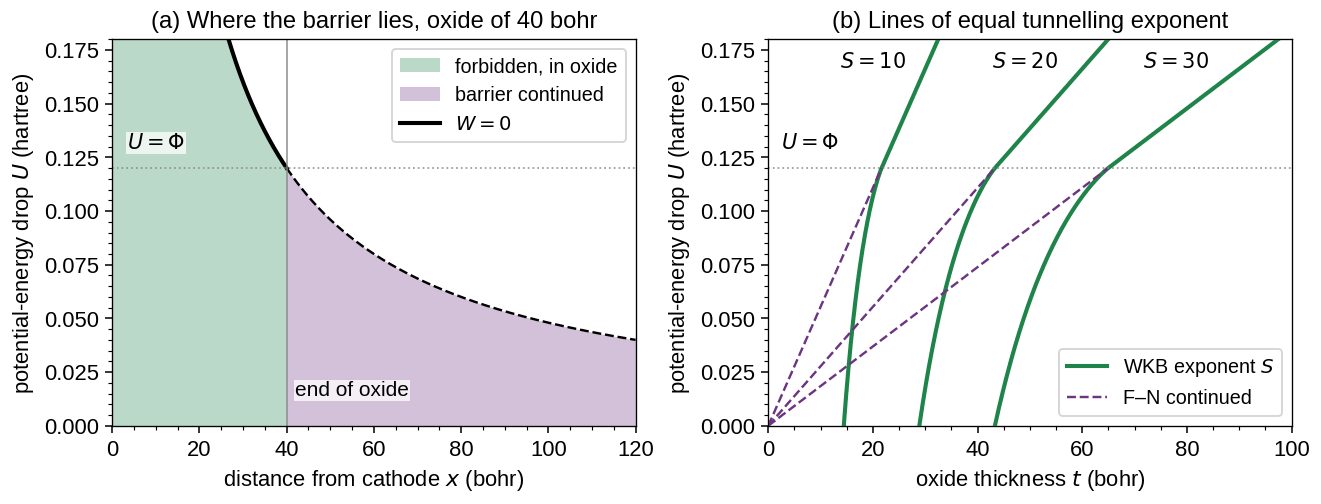

# Plan: find the thickness at which extra oxide stops holding electrons back

An electron crossing a thin insulating oxide has to tunnel, and the chance that it does so contains the factor $e^{-S}$. Normally a thicker oxide means a larger $S$ and fewer electrons. The figure predicts that, at a fixed electric field, this protection runs out completely at a definite thickness. I propose to test that by solving the electron's wave equation directly.

The figure comes from a model. At the cathode the barrier stands $\Phi=0.12$ hartree (about 3.3 eV) above the electron's energy. It then falls in a straight line, by a total of $U$ across the thickness $t$. The exponent $S$ adds up the local decay of the wave over the whole forbidden stretch, an approximation known as WKB.

## What the figure predicts

In panel (b), the field is $U/t$, so a fixed field is a straight line through the origin. The lowest purple dashed line is such a line. Use it only as a path: the true exponent at each point comes from the green curves it meets.

Moving outwards, the path meets the green $S=10$ curve at about 15 bohr (1 bohr is 0.053 nm). It next crosses $S=20$; read off that thickness. It reaches $S=30$ at about 65 bohr, on the dotted line $U=\Phi$. Each ten units of $S$ cost more oxide than the ten before, and the last ten take about twice as much as the first. Above the dotted line, the green $S=30$ curve runs straight on along the same path. From there, more oxide adds nothing to $S$.

The reason is the shape of the barrier. At a fixed field it always falls with the same slope, so each new layer is added at its low end, where the wave decays more slowly. Eventually the barrier height reaches zero. Oxide added beyond that point is a region where the electron may travel freely.

Panel (a) lets you check where this happens. Our path has a field of $0.12/65\approx0.00185$ hartree per bohr. Across the 40 bohr oxide of panel (a), that is a drop of $U\approx0.074$ hartree. Go across at that height to the black dashed curve and read its distance from the cathode. It matches the thickness at which the path in (b) reaches the dotted line. The purple stretch you crossed is barrier that a 40 bohr oxide is too thin to contain. Thickening the oxide at the same field turns it into real barrier, until none is left to add.

## The calculation

The WKB method assumes that the decay rate changes slowly from place to place. That assumption fails near the point where the barrier height reaches zero, and at the dotted line this point sits exactly at the far face of the oxide. The prediction therefore needs a test that does without WKB.

**Series 1: fixed field.** Keep $U/t$ at 0.00185 hartree per bohr and raise $t$ from 15 to 120 bohr in steps of 1 bohr. For each thickness, start with a wave leaving through the anode, follow Schrödinger's equation back to the cathode, and compare the outgoing current with the incoming one. Their ratio is the transmission $T$. The electrodes, and the electron's incoming energy, stay the same throughout.

Plot $\ln T$ against $t$. It should fall ever less steeply and level off around 65 bohr, with no sharp corner, since a wave does not respond to a single point.

Beyond that, I expect ripples. The electron now travels as a wave through the last part of the oxide, and some of it is reflected at the anode. The reflected wave interferes with the outgoing one, helping or hindering transmission as the thickness changes.

Ripples could not be mistaken for continued protection. Suppose each bohr beyond 65 still cost as much as the average over the last ten units of $S$. Going on to 100 bohr would then add $35\times10/31\approx11$ to the exponent and cut $T$ by a factor of about $e^{11}\approx60\,000$. Partial reflection at the anode should change it by a factor of only a few.

**Series 2: fixed voltage.** Hold $U$ at 0.15 hartree and vary $t$ over the range from 25 to 85 bohr. On panel (b) this is a horizontal path above the dotted line. Measure the gaps between the three green curves there: they are equal. Apart from ripples, $T$ should therefore keep falling, by about $e^{10}\approx22\,000$ per gap. Here a thicker oxide means a weaker field, which stretches the forbidden part as well.

Together, the two series test the explanation. If $T$ levels off in the first and keeps falling in the second, what counts is the length of the forbidden stretch, and oxide beyond it gives no further protection. If $T$ also keeps falling steeply in the first, the WKB picture has missed something important.

This test belongs on a computer, because a real oxide could not survive most of the second series. Its field falls from about 31 MV/cm in the thinnest oxide to 9 MV/cm in the thickest, and silicon dioxide breaks down at around 10 MV/cm. The first series, at about 9.5 MV/cm throughout, is already near that limit. A real oxide may also contain traps that let electrons cross in shorter steps, and scattering could blur the ripples. The calculation leaves both out, so it can show what the barrier alone does.